# Why the integral in (a) stops short of the deepest shift in (b)

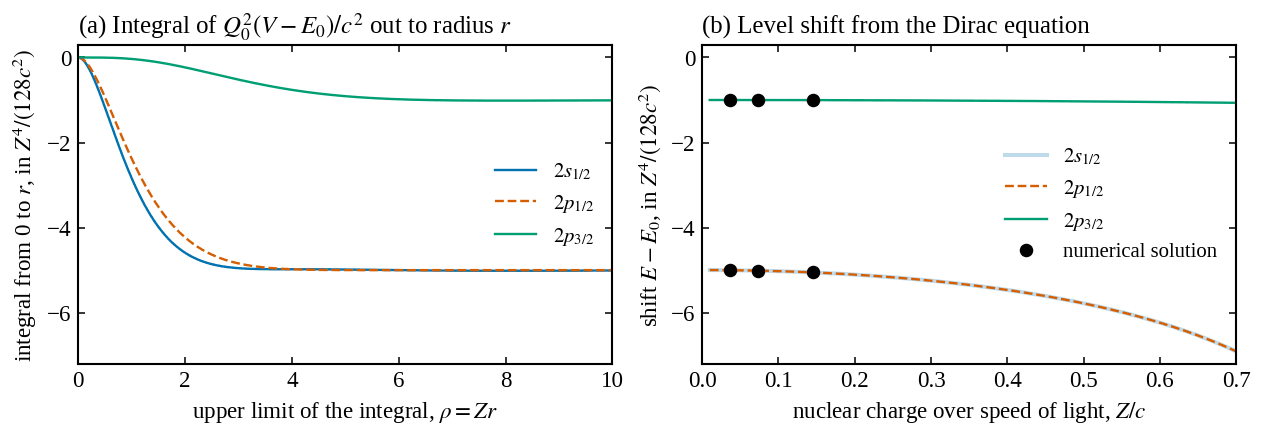

You read the extra depth at the right edge of (b), almost two units for the lower curve, as a contribution from radii beyond the end of (a). The sign rules that out. The integrand is $Q_0^2(V-E_0)/c^2$, with $V=-Z/r$ and $E_0=-Z^2/8$ (atomic units), so it changes sign at $\rho=8$. Everything farther out is positive. Extending (a) would lift the curves, by an amount too small to see here.

The two horizontal axes are unrelated: one is a radius, the other the strength of relativity. The panels meet at only one place for each state. Take the height at which a curve in (a) levels off, and carry it across to the **left** edge of (b). It lands on the curve for the same state.

These heights come from different calculations:

- **In (a)**, $Q_0$ is the radial lower component of the Dirac wavefunction, multiplied by $c$ and taken in the limit $c\to\infty$. It follows from the Schrödinger orbital alone. The full integral is the first-order relativistic shift.
- **In (b)**, the shift is the Dirac energy minus $E_0$, at finite $c$.

In the units drawn, the first-order result doesn't depend on $Z/c$. In (b) it would be a horizontal line through the left end of each curve, and your "missing" part is the gap that opens below that line: higher orders in $(Z/c)^2$.

You can measure how much first order captures. Divide the final height in (a) by the height at the right edge of (b). For the lower pair you get a little over 0.7; for $2p_{3/2}$, more than 0.9.

Why such a difference? For a point nucleus, the Dirac radial functions start as $r^\gamma$, with $\gamma=\sqrt{k^2-(Z/c)^2}$ and $k=j+\tfrac12$. The energy depends on the angular state only through this $\gamma$. At $Z/c=0.7$:

| State | $\gamma$ for $c\to\infty$ | $\gamma$ at $Z/c=0.7$ |
|---|---:|---:|
| $2s_{1/2}$, $2p_{1/2}$ | 1 | 0.71 |
| $2p_{3/2}$ | 2 | 1.87 |

The exponent falls by 29% in the first row and by only about 6% in the second.

This also explains why blue and orange coincide all along (b), yet separate around $\rho=1$ to $2$ in (a). They share $j$, and therefore the energy, but their lower components are distributed differently in space. A partial integral shows that distribution; only the complete one is an energy shift. In a real ion, nuclear size and radiative corrections, both absent from this model, would split the pair in (b) too.